# Polarisation operators and the lowest state multipoles

## 1. Premises and conventions

**The space.** The system has a sharp angular momentum $J$, integer or half-integer, and its states span a space of dimension $d=2J+1$. Angular momenta are measured in units of $\hbar$, and we abbreviate $X=J(J+1)$. With $J_\pm=J_x\pm iJ_y$, the orthonormal basis $|M\rangle\equiv|JM\rangle$, $M=-J,\dots,J$, obeys

$$J_z|M\rangle=M|M\rangle,\qquad J_\pm|M\rangle=c_\pm(M)|M\pm1\rangle,\qquad c_\pm(M)=\sqrt{X-M(M\pm1)}. \tag{1}$$

A number added to an operator stands for that multiple of the identity $\mathbb 1$. On this space

$$[J_z,J_\pm]=\pm J_\pm,\qquad [J_+,J_-]=2J_z,\qquad J_+J_-+J_-J_+=2(X-J_z^2). \tag{2}$$

**The state.** The density operator $\rho$ is Hermitian and non-negative, with $\mathrm{Tr}\,\rho=1$. Expectation values are $\langle A\rangle=\mathrm{Tr}(\rho A)$.

**The scalar product.** The operators on the space form a vector space of dimension $d^2$. We give it the scalar product $\mathrm{Tr}(A^\dagger B)$, and "orthonormal" refers to this product when applied to operators.

**The coupling coefficients.** By the Clebsch–Gordan theorem for two angular momenta $J$, the states

$$|KQ\rangle=\sum_{M,m}\langle JM,Jm|KQ\rangle\,|M\rangle\otimes|m\rangle,\qquad K=0,1,\dots,2J,\quad Q=-K,\dots,K, \tag{3}$$

form an orthonormal basis of the product space. Under the total angular momentum they obey (1) with $K,Q$ in place of $J,M$. We use the Condon–Shortley convention. The coefficients are then real, vanish unless $M+m=Q$, and satisfy

$$\sum_{M,m}\langle JM,Jm|KQ\rangle\langle JM,Jm|K'Q'\rangle=\delta_{KK'}\delta_{QQ'}, \tag{4}$$

$$\langle JJ,J\,{K-J}|KK\rangle>0,\qquad \langle JM,Jm|KQ\rangle=\langle J\,{-m},J\,{-M}|K\,{-Q}\rangle. \tag{5}$$

## 2. Making operators behave like product states

A rotation through $\varphi$ about a unit vector $\mathbf n$ takes an operator $A$ to $e^{-i\varphi J_n}Ae^{i\varphi J_n}=A-i\varphi[J_n,A]+O(\varphi^2)$, where $J_n=\mathbf n\cdot\mathbf J$. The commutators with the components of $\mathbf J$ therefore generate the rotations of operators. Every operator is a sum of the dyads $|M\rangle\langle M'|$, so it is enough to find the commutators of these.

> **Predict before reading on.** Work out $[J_z,|M\rangle\langle M'|]$. If the dyad is to resemble a product of two kets, which projection must the bra carry?

The operator $J_z$ gives $M$ when it acts on the ket and $M'$ when it acts on the bra, so the commutator is $(M-M')|M\rangle\langle M'|$. In a product state the projections add. The bra $\langle M'|$ must thus count as a ket of projection $m=-M'$.

For the ladder operators we need their action on a bra. Taking the adjoint of (1) gives

$$\langle -m|J_\pm=\big(J_\mp|{-m}\rangle\big)^\dagger=c_\mp(-m)\,\langle -m\mp1|=c_\pm(m)\,\langle-(m\pm1)|,$$

where the last step uses $(-m)(-m\mp1)=m(m\pm1)$. Hence

$$\big[J_\pm,|M\rangle\langle -m|\big]=c_\pm(M)\,|M\pm1\rangle\langle -m|-c_\pm(m)\,|M\rangle\langle-(m\pm1)|.$$

> **Predict.** For a product state both terms would carry a plus sign. What factor, attached to the dyad, removes the minus sign?

The factor must change sign when $m$ changes by one. Since $J+m$ is an integer, $(-1)^{J+m}$ does this and is real. Define

$$E_{Mm}=(-1)^{J+m}|M\rangle\langle -m|. \tag{6}$$

Multiplying the commutators above by this phase gives

$$[J_z,E_{Mm}]=(M+m)E_{Mm},\qquad [J_\pm,E_{Mm}]=c_\pm(M)E_{M\pm1,m}+c_\pm(m)E_{M,m\pm1}. \tag{7}$$

These are the relations that $|M\rangle\otimes|m\rangle$ obeys under the total angular momentum. The linear map $|M\rangle\otimes|m\rangle\mapsto E_{Mm}$ therefore turns the action of the total angular momentum into the commutator with $\mathbf J$.

## 3. The polarisation operators

> **Predict.** Which combinations of the $E_{Mm}$ behave under commutation like states of angular momentum $K$ and projection $Q$?

They are the images of the coupled states (3). We call them the **polarisation operators** $T_{KQ}$, of rank $K=0,\dots,2J$. Substituting $m=-M'$,

$$T_{KQ}=\sum_{M,m}\langle JM,Jm|KQ\rangle E_{Mm}=\sum_{M,M'}(-1)^{J-M'}\langle JM,J\,{-M'}|KQ\rangle\,|JM\rangle\langle JM'|. \tag{8}$$

The map carries the ladder relations of $|KQ\rangle$ over to

$$[J_z,T_{KQ}]=Q\,T_{KQ},\qquad [J_\pm,T_{KQ}]=\sqrt{K(K+1)-Q(Q\pm1)}\;T_{K,Q\pm1}. \tag{9}$$

These are the defining relations of an irreducible tensor operator of rank $K$. By the selection rule of the coefficients, $\langle M|T_{KQ}|M'\rangle$ vanishes unless $M-M'=Q$. Thus $T_{K0}$ is diagonal, and every $T_{KQ}$ with $Q\neq0$ has zeros on its diagonal.

> **Predict.** Find $\mathrm{Tr}(E_{Mm}^\dagger E_{M'm'})$, and from it $\mathrm{Tr}(T_{KQ}^\dagger T_{K'Q'})$. Are there enough $T_{KQ}$ to expand every operator?

From (6),

$$\mathrm{Tr}(E_{Mm}^\dagger E_{M'm'})=(-1)^{J+m}(-1)^{J+m'}\langle M|M'\rangle\langle -m'|{-m}\rangle=\delta_{MM'}\delta_{mm'},$$

because the two phases multiply to one when $m=m'$. Insert (8) twice into the trace. The Kronecker deltas reduce the fourfold sum to the double sum of (4), so

$$\boxed{\mathrm{Tr}(T_{KQ}^\dagger T_{K'Q'})=\delta_{KK'}\delta_{QQ'}.} \tag{10}$$

Orthonormal operators are linearly independent. Their number is a sum of consecutive odd numbers,

$$\sum_{K=0}^{2J}\left[(K+1)^2-K^2\right]=(2J+1)^2=d^2,$$

which equals the dimension of the operator space. The $T_{KQ}$ are therefore a basis of that space.

> **Predict.** Taking the adjoint exchanges ket and bra. Which member of the basis is $T_{KQ}^\dagger$, and with what sign?

The adjoint of (8) has the same real coefficients, attached to $|M'\rangle\langle M|$. The symmetry in (5) gives $\langle JM,J\,{-M'}|KQ\rangle=\langle JM',J\,{-M}|K\,{-Q}\rangle$. In every non-zero term $M-M'=Q$, so $(-1)^{J-M'}=(-1)^Q(-1)^{J-M}$. Exchanging the names $M$ and $M'$ restores the form (8), with the result

$$T_{KQ}^\dagger=(-1)^Q\,T_{K,-Q}. \tag{11}$$

In particular each $T_{K0}$ is Hermitian.

## 4. Expanding the density operator

Since the $T_{KQ}$ are a basis, there are unique numbers $\rho_{KQ}$ with $\rho=\sum_{K,Q}\rho_{KQ}T_{KQ}$.

> **Predict.** Is the coefficient $\rho_{KQ}$ equal to $\langle T_{KQ}\rangle$ or to $\langle T_{KQ}^\dagger\rangle$?

Multiply the expansion by $T_{K'Q'}^\dagger$ and take the trace. By (10) one term survives, and $\rho_{K'Q'}=\mathrm{Tr}(T_{K'Q'}^\dagger\rho)$. The cyclic property of the trace makes this the expectation value of the adjoint:

$$\boxed{\rho=\sum_{K=0}^{2J}\sum_{Q=-K}^{K}\langle T_{KQ}^\dagger\rangle\,T_{KQ}.} \tag{12}$$

The numbers $\rho_{KQ}=\langle T_{KQ}^\dagger\rangle$ are the **state multipoles**. Those of rank 1 are called the orientation, and those of rank 2 the alignment. Three consequences follow.

1. Because $\rho$ is Hermitian, $\langle A^\dagger\rangle=\langle A\rangle^*$. With (11) this gives $\rho_{KQ}^*=(-1)^Q\rho_{K,-Q}$, so $\rho_{K0}=\langle T_{K0}\rangle$ is real.
2. By (9), $[J_z,\rho]=\sum Q\,\rho_{KQ}T_{KQ}$. A state is therefore invariant under rotations about $z$ if and only if all its multipoles with $Q\ne0$ vanish.
3. Inserting (12) into $\mathrm{Tr}(\rho^\dagger\rho)$ and using (10) gives the purity as a sum of squares:

$$\mathrm{Tr}\,\rho^2=\sum_{K,Q}|\rho_{KQ}|^2. \tag{13}$$

## 5. Writing the operators in terms of angular momentum

By (9), the top component $T_{KK}$ commutes with $J_+$ and obeys $[J_z,T_{KK}]=K\,T_{KK}$.

> **Predict.** Which product of angular momentum components has the same two properties? Must it be proportional to $T_{KK}$?

The power $J_+^K$ commutes with $J_+$, and (2) applied to each of its $K$ factors gives $[J_z,J_+^K]=KJ_+^K$. For $0\le K\le2J$, expand it as $J_+^K=\sum a_{K'Q}T_{K'Q}$. The commutator with $J_z$ requires $(Q-K)a_{K'Q}=0$, which removes every term with $Q\neq K$ and leaves $K'\ge K$. The vanishing commutator with $J_+$ then requires

$$\sum_{K'>K}a_{K'K}\sqrt{K'(K'+1)-K(K+1)}\;T_{K',K+1}=0.$$

The square roots are non-zero and the operators are independent, so $a_{K'K}=0$ for $K'>K$. Hence $J_+^K$ is a multiple of $T_{KK}$.

To find the sign of that multiple, compare one matrix element. The element $\langle J|J_+^K|J-K\rangle$ is a product of positive factors $c_+$. From (8),

$$\langle J|T_{KK}|J-K\rangle=(-1)^K\langle JJ,J\,{K-J}|KK\rangle,$$

which by (5) has the sign $(-1)^K$. Therefore

$$T_{KK}=(-1)^K\,b_K\,J_+^K,\qquad b_K>0. \tag{14}$$

For $K=0$ this says $T_{00}=N_0\mathbb 1$, with $N_0=b_0>0$.

> **Predict.** Lower $T_{11}$ once and $T_{22}$ twice with $J_-$. Which polynomials in $J_z$ appear?

**Rank 1.** Equation (9) gives $[J_-,T_{11}]=\sqrt2\,T_{10}$, while (14) and (2) give $[J_-,T_{11}]=-b_1[J_-,J_+]=2b_1J_z$. Thus

$$T_{10}=N_1J_z,\qquad N_1=\sqrt2\,b_1>0. \tag{15}$$

**Rank 2.** Equation (9) gives $[J_-,T_{22}]=2T_{21}$. The product rule for commutators gives $[J_-,J_+^2]=-2(J_zJ_++J_+J_z)$, so

$$T_{21}=-b_2(J_zJ_++J_+J_z).$$

The second lowering is $[J_-,T_{21}]=\sqrt6\,T_{20}$. Using $[J_-,J_z]=J_-$ and then the last relation of (2),

$$[J_-,J_zJ_++J_+J_z]=J_-J_+-2J_z^2-2J_z^2+J_+J_-=2X-6J_z^2.$$

It follows that

$$T_{20}=N_2\,(3J_z^2-X),\qquad N_2=\sqrt{2/3}\;b_2>0. \tag{16}$$

## 6. Fixing the constants

> **Predict.** The signs of $N_0$, $N_1$ and $N_2$ are now known. Which condition fixes their sizes, and which sums over $M$ does it need?

The condition is (10), which for a Hermitian $T_{K0}$ reads $\mathrm{Tr}\,T_{K0}^2=1$. It needs $\mathrm{Tr}\,\mathbb 1=d$ and the two power sums

$$S_2=\sum_{M=-J}^{J}M^2=\frac{Xd}{3},\qquad S_4=\sum_{M=-J}^{J}M^4=\frac{Xd\,(3X-1)}{15}. \tag{17}$$

We prove these by induction in steps of one. For $J=0$ the sums and the closed forms all vanish. For $J=1/2$ both ways of calculating give $S_2=1/2$ and $S_4=1/8$. Passing from $J$ to $n=J+1$ adds the terms $M=\pm n$, so the sums grow by $2n^2$ and $2n^4$. Written in terms of $n$, the closed forms are

$$\frac{2n^3\mp3n^2+n}{3},\qquad \frac{6n^5\mp15n^4+10n^3-n}{15},$$

with the upper signs at $J$ and the lower signs at $J+1$. They also grow by $2n^2$ and $2n^4$, which proves (17) for every integer and half-integer $J$.

Ranks 0 and 1 now give $N_0^2\,d=1$ and $N_1^2\,Xd/3=1$. For rank 2,

$$\mathrm{Tr}\,(3J_z^2-X)^2=9S_4-6XS_2+X^2d=Xd\left[\frac{3(3X-1)}{5}-X\right]=\frac{Xd\,(4X-3)}{5}.$$

Since $4X-3=(2J-1)(2J+3)$, the positive roots are

$$N_0=\frac1{\sqrt d},\qquad N_1=\sqrt{\frac{3}{Xd}},\qquad N_2=\sqrt{\frac{5}{Xd\,(2J-1)(2J+3)}}.$$

Take the expectation values of $T_{00}$, (15) and (16), and use $\mathrm{Tr}\,\rho=1$. The lowest state multipoles are

$$\boxed{\langle T_{00}\rangle=\frac{1}{\sqrt{2J+1}},} \tag{18}$$

$$\boxed{\langle T_{10}\rangle=\sqrt{\frac{3}{J(J+1)(2J+1)}}\;\langle J_z\rangle,} \tag{19}$$

$$\boxed{\langle T_{20}\rangle=\sqrt{\frac{5}{J(J+1)(2J+1)(2J-1)(2J+3)}}\;\big\langle 3J_z^2-J(J+1)\big\rangle.} \tag{20}$$

They hold for any density operator, pure or mixed, on the space of one sharp $J$, with the phases of Section 1. Because $K\le2J$, equation (19) requires $J\ge1/2$ and equation (20) requires $J\ge1$.

The constants $N_1$ and $N_2$ also fix $b_1$ and $b_2$. With (11), the remaining components of ranks 1 and 2 are

$$T_{1,\pm1}=\mp\frac{N_1}{\sqrt2}J_\pm,\qquad T_{2,\pm1}=\mp\sqrt{\tfrac{3}{2}}\,N_2(J_zJ_\pm+J_\pm J_z),\qquad T_{2,\pm2}=\sqrt{\tfrac{3}{2}}\,N_2J_\pm^2. \tag{21}$$

> **Predict.** Which multipoles does the unpolarised state $\rho=\mathbb 1/d$ have?

This state equals $T_{00}/\sqrt d$. The expansion (12) is unique, so all its multipoles with $K\ge1$ vanish. By (18) every state has the same monopole, so the ranks $K\ge1$ carry the whole difference between a given state and the unpolarised one.

## 7. Illustration: H₂ in $v=1$, $J=1$, $M=0$

Take as given that stimulated Raman pumping has prepared an ensemble of H₂ molecules in the vibrational level $v=1$, with rotational angular momentum $J=1$ and projection $M=0$ on the laboratory $z$ axis. We describe the rotational state of this ensemble at the instant of preparation, so $\rho=|0\rangle\langle0|$. We want its multipoles, and its sublevel populations along an axis tilted by $\beta$ = 40° from $z$.

For $J=1$ the constants are $N_1=1/\sqrt2$ and $N_2=1/\sqrt6$. In the order $M=1,0,-1$,

$$T_{00}=\frac{\mathrm{diag}(1,1,1)}{\sqrt3},\qquad T_{10}=\frac{\mathrm{diag}(1,0,-1)}{\sqrt2},\qquad T_{20}=\frac{\mathrm{diag}(1,-2,1)}{\sqrt6}.$$

Terms with $Q\neq0$ add nothing to the diagonal of (12). The populations $p_M=\langle M|\rho|M\rangle$ of any $J=1$ state are therefore

$$p_{\pm1}=\frac13\pm\frac{\rho_{10}}{\sqrt2}+\frac{\rho_{20}}{\sqrt6},\qquad p_0=\frac13-\frac{2\rho_{20}}{\sqrt6}. \tag{22}$$

> **Predict.** Is the pumped ensemble oriented, aligned, or both? What is the sign of $\rho_{20}$?

The state commutes with $J_z$, so its multipoles with $Q\ne0$ vanish. It has $\langle J_z\rangle=0$ and $\langle3J_z^2-2\rangle=-2$. Equations (18) to (20) give:

| Multipole | Closed form | Value |
|---|---|---|
| $\rho_{00}$ | $1/\sqrt3$ | 0.577 |
| $\rho_{10}$ | $0$ | 0 |
| $\rho_{20}$ | $-2/\sqrt6$ | −0.816 |

The ensemble is aligned and has no orientation. By (22), $\rho_{20}=(1-3p_0)/\sqrt6$, and $p_0\le1$, so this is the most negative value of $\rho_{20}$ that a $J=1$ state can have. The sum (13) is $1/3+2/3=1$, the purity of a pure state.

> **Predict.** Turn the axes about $y$ so that the new axis $z'$ makes the angle $\beta$ with $z$. What are the multipoles with $Q=0$ in the new frame?

The rotated components of $\mathbf J$ obey the same algebra, so (19), (20) and (22) hold in the new frame with $J_{z'}=J_z\cos\beta+J_x\sin\beta$. All three components of $\langle\mathbf J\rangle$ vanish in the state $|0\rangle$. By (19) and (21), the orientation is then zero in the new frame too.

In $\langle J_{z'}^2\rangle$ every term containing $J_z$ drops out, because $J_z$ annihilates both $|0\rangle$ and $\langle0|$. Equation (1) gives $J_x|0\rangle=(|1\rangle+|{-1}\rangle)/\sqrt2$, so $\langle J_x^2\rangle=1$ and $\langle J_{z'}^2\rangle=\sin^2\beta$. With primes marking the new frame,

$$\rho'_{20}=\frac{3\sin^2\beta-2}{\sqrt6}=\rho_{20}\,P_2(\cos\beta),\qquad P_2(x)=\frac{3x^2-1}{2}.$$

Inserting this into (22) gives

$$p'_0=\cos^2\beta,\qquad p'_{\pm1}=\tfrac12\sin^2\beta.$$

Equation (22) ties the populations along $z'$ to the single number $\rho'_{20}$, and the figure shows them together with it as functions of the tilt $\beta$ for the state $J=1$, $M=0$. As the axis turns from $z$ into the $xy$ plane, $\rho'_{20}$ rises from −0.816 to 0.408, and the population passes from the sublevel with projection 0 equally into those with projections $\pm1$. At $\beta$ = 54.7°, where $P_2(\cos\beta)=0$, $\rho'_{20}$ changes sign and all three populations equal $1/3$, as in the unpolarised state, although the state is still pure.

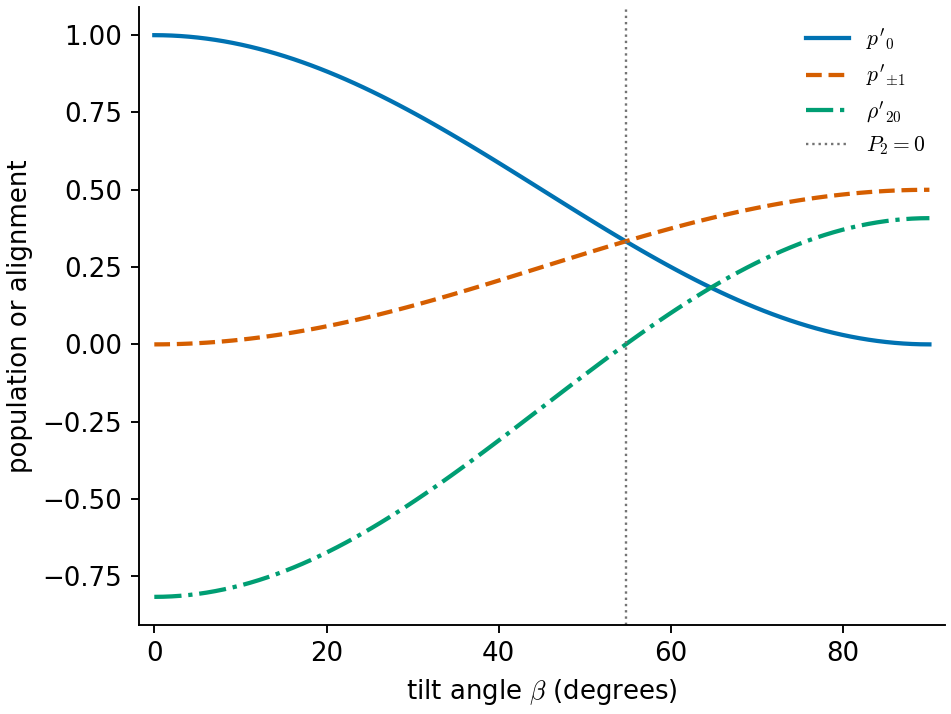

At $\beta$ = 40° the alignment component is $\rho'_{20}$ = −0.310. The populations are $p'_0$ = 0.587 and $p'_{+1}=p'_{-1}$ = 0.207.

> **Predict.** The size of $\rho'_{20}$ is smaller than that of $\rho_{20}$, yet the purity does not depend on the axes. Where is the rest of the sum (13)?

The monopole is unchanged and the orientation is zero, so the five components of rank 2 must still contribute $2/3$. Hence

$$\sum_{Q\ne0}|\rho'_{2Q}|^2=\frac23\left[1-P_2(\cos\beta)^2\right].$$

At the chosen tilt, the purity is made up of 0.333 from the monopole, 0.0964 from $\rho'_{20}$, and 0.570 from the components $\rho'_{2Q}$ with $Q\neq0$, which are the coherences between the sublevels defined along $z'$.